# Capillary filling of a dead-ended slit with unlike walls

My first attempt below is **wrong**. It applies the filling law of an open-ended slit to a slit that is closed at its far end, and it leaves out the pressure of the trapped gas. I follow it to its answer, locate the faulty line, and then derive the motion again with the gas included.

## Setting and premises

A PDMS mould rests on a flat substrate and forms a slit of height $h$, length $L\gg h$ and width $w\gg h$. The mouth of the slit touches a reservoir of molten polystyrene, and the mould closes the far end. I write $z$ for the mean position of the front, measured from the mouth, so that the melt in the slit has the volume $whz$. The contact angles, measured through the melt, are $a$ on the mould and $b$ on the substrate, and I abbreviate

$$C=\cos a+\cos b .$$

My premises are these:

- The melt is Newtonian, incompressible and non-volatile, with viscosity $\eta$ and surface tension $\gamma$. It does not slip on the walls.
- The walls are rigid, and the contact angles keep their equilibrium values while the front moves.
- The flow is plane Poiseuille flow over the whole wetted length. I omit inertia, gravity, the side walls, and the extra resistance of the mouth and the meniscus.
- The temperature is uniform and constant. The reservoir is at the ambient pressure $p_0$.
- The gas ahead of the front is ideal and has a uniform pressure $p_g$. It is at $p_0$ when the melt seals the mouth, at $t=0$ and $z=0$.
- No gas dissolves in the melt or passes through the walls. I relax the premise on the walls in the last section.

The material parameters are assumed round values. Every numerical result therefore belongs to this model of the melt and mould, and gas-tightness is likewise a premise of the model and no statement about PDMS.

| Quantity | Value | Status |
|---|---|---|
| Surface tension $\gamma$ | 30 mN/m | assumed |
| Viscosity $\eta$ | 1000 Pa s | assumed |
| Angle on the mould $a$ | 70° | assumed |
| Angle on the substrate $b$ | 20° | assumed |
| Height $h$ | 500 nm | given |
| Length $L$ | 50 µm | given |
| Ambient pressure $p_0$ | 100 kPa | given |

## The wrong attempt

I start with the driving pressure. By Young's law, wetting a unit area of a wall with contact angle $\theta$ lowers the surface energy by $\gamma\cos\theta$. An advance $dz$ at fixed meniscus shape wets the area $w\,dz$ on each wall and releases $\gamma Cw\,dz$. Dividing by the swept volume $wh\,dz$ gives the capillary pressure

$$P_c=\frac{\gamma C}{h}. \tag{1}$$

The Young–Laplace law gives the same value: a circular arc of radius $R$ that meets the walls at the angles $a$ and $b$ spans the height $h=R(\cos a+\cos b)$, so that $\gamma/R=\gamma C/h$.

Next I need the flow. Let $p_f$ be the pressure in the melt just behind the front. The pressure falls along the slit with the gradient $G=(p_0-p_f)/z$. With $y$ the height above the substrate, the Stokes equation $\eta\,u''(y)=-G$ and the conditions $u(0)=u(h)=0$ give $u=Gy(h-y)/(2\eta)$. The front moves with the mean of this profile, $Gh^2/(12\eta)$:

$$\frac{dz}{dt}=\frac{h^2}{12\eta}\,\frac{p_0-p_f}{z}. \tag{2}$$

Across the meniscus the pressure jumps by $P_c$:

$$p_f=p_g-P_c. \tag{3}$$

For the gas ahead of the front I put

$$p_g=p_0. \tag{4}$$

Then $p_0-p_f=P_c$, and (2) becomes $z\,dz/dt=\gamma hC/(12\eta)$. Integration from $z=0$ gives

$$z^2=\frac{\gamma h(\cos a+\cos b)}{6\eta}\,t. \tag{5}$$

Setting $z=L$, I obtain the time

$$t_0=\frac{6\eta L^2}{\gamma hC}=\frac{6\eta L^2}{h^2P_c}. \tag{6}$$

The model has $C=$ 1.28 and $P_c=$ 76.9 kPa.

**Wrong answer:** since $C>0$, the melt fills the closed slit completely, and it does so in 780 s.

## The symptom

Equation (5) does not contain $L$. It lets the front arrive at the end wall with the speed $L/(2t_0)$, which is 32.0 nm/s, as if nothing lay between the two. Yet the gas that filled the slit at $t=0$ has no way out. At constant temperature Boyle's law requires $p_g(L-z)=p_0L$. With $x=z/L$,

$$p_g=\frac{p_0}{1-x},\qquad p_g-p_0=p_0\,\frac{x}{1-x}. \tag{7}$$

I evaluate this at a point through which the wrong solution passes, $x=$ 0.9. The gas overpressure there is 900 kPa, which is 11.7 times the capillary pressure. By (3) the melt at the front is then at a higher pressure than the reservoir, and by (2) it must flow backwards, whereas (5) has it advancing.

The energy balance fails too. Per unit width, wetting up to $x$ releases

$$W_s=\gamma Cz=P_chLx .$$

The work of compressing the gas, less the work that the ambient pressure supplies at the reservoir, is

$$W_g=hL\int_0^x\frac{p_0\,x'}{1-x'}\,dx'=p_0hL\,\bigl[-\ln(1-x)-x\bigr]. \tag{8}$$

At the same point, $W_s$ is 1.73 × 10⁻⁶ J/m and $W_g$ is 3.51 × 10⁻⁶ J/m. The wrong solution has spent more energy than it had, before any viscous loss is counted. As $x\to1$, $W_g$ diverges while $W_s$ stays finite, so no choice of $\gamma$, $a$ and $b$ can rescue complete filling.

## The faulty line

The fault is line (4), $p_g=p_0$. It is the boundary condition of a slit whose far end is open to the ambient gas. Lines (1) to (3) make no use of the far end and remain valid.

For an open-ended slit (4) holds, and (5) is the correct filling law under the remaining premises. The melt then advances if $C>0$. Because

$$C=2\cos\frac{a+b}{2}\,\cos\frac{a-b}{2},$$

and both angles lie between $0$ and $\pi$, this condition is the same as $a+b<\pi$. A non-wetting mould with $a>\pi/2$ thus still allows filling if $b<\pi-a$.

For the closed slit I have to replace (4) by (7). The two agree at $z=0$, so $C>0$ remains the condition for the melt to enter. It no longer guarantees that the melt reaches the end.

## The mended derivation

Inserting (3) and (7) into (2) gives

$$z\,\frac{dz}{dt}=\frac{h^2}{12\eta}\left[P_c-\frac{p_0z}{L-z}\right]. \tag{9}$$

I take $C>0$. The bracket falls monotonically with $z$ and vanishes at $z_\infty=sL$, where

$$s=\frac{P_c}{P_c+p_0}=\frac{\gamma C}{\gamma C+p_0h}. \tag{10}$$

The front stalls at this fraction of the length, which lies below one for any $p_0>0$. The fraction depends on neither the viscosity nor the length of the slit.

To integrate (9), I use $\tau=t/t_0$, with $t_0$ from (6) now serving as a time scale. Since $p_0/P_c=(1-s)/s$,

$$2x\,\frac{dx}{d\tau}=1-\frac{1-s}{s}\,\frac{x}{1-x}=\frac{s-x}{s(1-x)} .$$

I invert this and divide out the fraction:

$$\frac{d\tau}{dx}=\frac{2s\,x(1-x)}{s-x}=2s\left[x-(1-s)+\frac{s(1-s)}{s-x}\right].$$

Integration from $x=0$ at $\tau=0$ gives the filling law of the closed slit, for $0\le x<s$:

$$\boxed{\;\frac{t}{t_0}=s\,x^2-2s(1-s)\,x-2s^2(1-s)\ln\!\left(1-\frac{x}{s}\right)\;} \tag{11}$$

**Early times.** I expand the logarithm. Its linear term cancels the term $-2s(1-s)x$, and its quadratic term combines with $sx^2$ to give $x^2$:

$$\frac{t}{t_0}=x^2+2s^2(1-s)\sum_{n=3}^{\infty}\frac1n\left(\frac{x}{s}\right)^n. \tag{12}$$

The first term is the open-slit law (5). Every further term is positive, so (5) underestimates the time to reach any position, by a factor that grows with $x$. The leading relative correction to the time is $2p_0x/(3P_c)$. For $p_0\to0$, that is $s\to1$, the correction vanishes at any fixed $x<1$ and I recover (5).

**Late times.** As $x\to s$ the logarithm in (11) diverges while the other terms stay finite. The remaining distance $z_\infty-z$ therefore decays as $\exp(-t/t_r)$, with

$$t_r=2s^2(1-s)\,t_0 . \tag{13}$$

The front approaches the stall position without reaching it in a finite time.

**Energy balance.** The free energy per unit width, counted from the empty slit, is $\Phi=W_g-W_s$. From (8),

$$\frac{d\Phi}{dz}=h\left[\frac{p_0z}{L-z}-P_c\right].$$

This derivative increases with $z$ and vanishes at $z=sL$, so the stall position is the minimum of $\Phi$. Along a solution of (9),

$$\frac{d\Phi}{dt}=-\frac{12\eta z}{h}\left(\frac{dz}{dt}\right)^2 .$$

The right side is the negative of the viscous dissipation per unit width, $z\int_0^h\eta\,u'(y)^2\,dy$, of the Poiseuille profile. The mended solution thus satisfies the energy balance that the attempt violated.

## The size of the error

For the model of polystyrene under the PDMS mould, (10) gives $s=$ 0.435. The front stalls at 21.7 µm and leaves a gas pocket 28.3 µm long, at an absolute pressure of 177 kPa. Where I predicted a full slit, 56.5 % of the length stays empty. The final approach has the time constant $t_r=$ 167 s.

The table compares the times at which the two laws bring the front to four positions short of the stall.

| $z$ (µm) | $(p_g-p_0)/P_c$ | Wrong time from (5), s | Mended time from (11), s | Mended/wrong |
|---|---|---|---|---|
| 5 | 0.144 | 7.80 | 8.62 | 1.11 |
| 10 | 0.325 | 31.2 | 39.6 | 1.27 |
| 15 | 0.557 | 70.2 | 111 | 1.58 |
| 20 | 0.867 | 125 | 322 | 2.58 |

At the supposed filling time of 780 s, solving (11) for the position gives $z=$ 21.6 µm instead of 50 µm. The attempt overstates the filled length at that moment by a factor of 2.31. The error in the filling time has no finite size, because the gas-tight slit does not fill.

The mended curve levels off below the stall position $z_\infty=$ 21.7 µm, while the wrong one runs on to the closed end at $L=$ 50 µm. The figure shows the front position from (11) and from (5) up to $t_0=$ 780 s, for the model with $P_c=$ 76.9 kPa and $p_0=$ 100 kPa. The two laws agree only at the start, while the overpressure of the gas is still small compared with $P_c$.

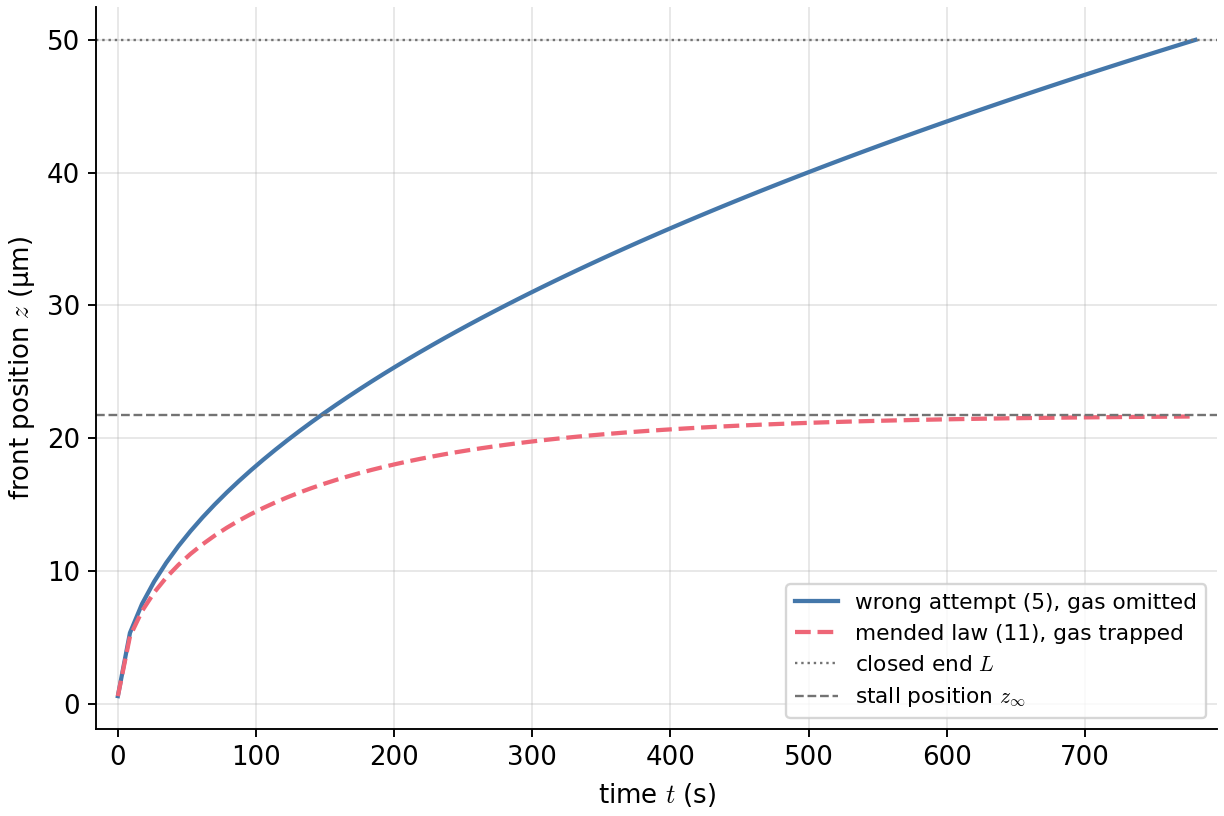

Better wetting does not remove the pocket. The largest possible $C$ is 2, reached at $a=b=0$, and with the same $\gamma$, $h$ and $p_0$ it raises $s$ to 0.545.

Lowering the ambient pressure before the melt seals the mouth does shrink the pocket. By (10), the final empty fraction $1-s$ is at most $\varepsilon$ if

$$p_0\le\frac{\varepsilon}{1-\varepsilon}\,P_c .$$

For a target of $\varepsilon=$ 0.01, the model requires an ambient pressure of at most 777 Pa.

## A mould that lets gas through

I now drop the gas-tight premise for the mould. I suppose that gas leaves through the unwetted mould area $w(L-z)$ at a rate proportional to its overpressure, with a constant permeance $k$ that has the dimension of a velocity:

$$\frac{d}{dt}\bigl[p_g\,h\,(L-z)\bigr]=-k\,(L-z)(p_g-p_0).$$

Let $N=p_g(1-x)/p_0$ be the fraction of the original gas still in the pocket, and let $t_g=h/k$. Then

$$\frac{dN}{dt}=-\frac{N}{t_g}\left(1-\frac{p_0}{p_g}\right). \tag{14}$$

The gas pressure cannot rise through $p_0+P_c$. At that value the front stands still by (2) and (3), and the leak lowers the pressure. Hence $p_0/p_g\ge1-s$, and (14) gives $N\ge\exp(-st/t_g)$. Since $1-x=Np_0/p_g$, the empty fraction obeys

$$1-x\ge(1-s)\,\exp\!\left(-\frac{s\,t}{t_g}\right). \tag{15}$$

For $k\to0$ this returns the gas-tight limit $x\le s$. For $k>0$, reaching an empty fraction $\varepsilon<1-s$ takes a time of at least $(t_g/s)\ln[(1-s)/\varepsilon]$. To come within $\varepsilon$ of complete filling by the time $t_0$ of my first attempt, the mould must therefore satisfy

$$k\ge\frac{h}{s\,t_0}\,\ln\frac{1-s}{\varepsilon}.$$

For the model and the same target $\varepsilon=$ 0.01, this necessary condition is a permeance of at least 5.95 nm/s, or a venting time $t_g$ of at most 84.1 s.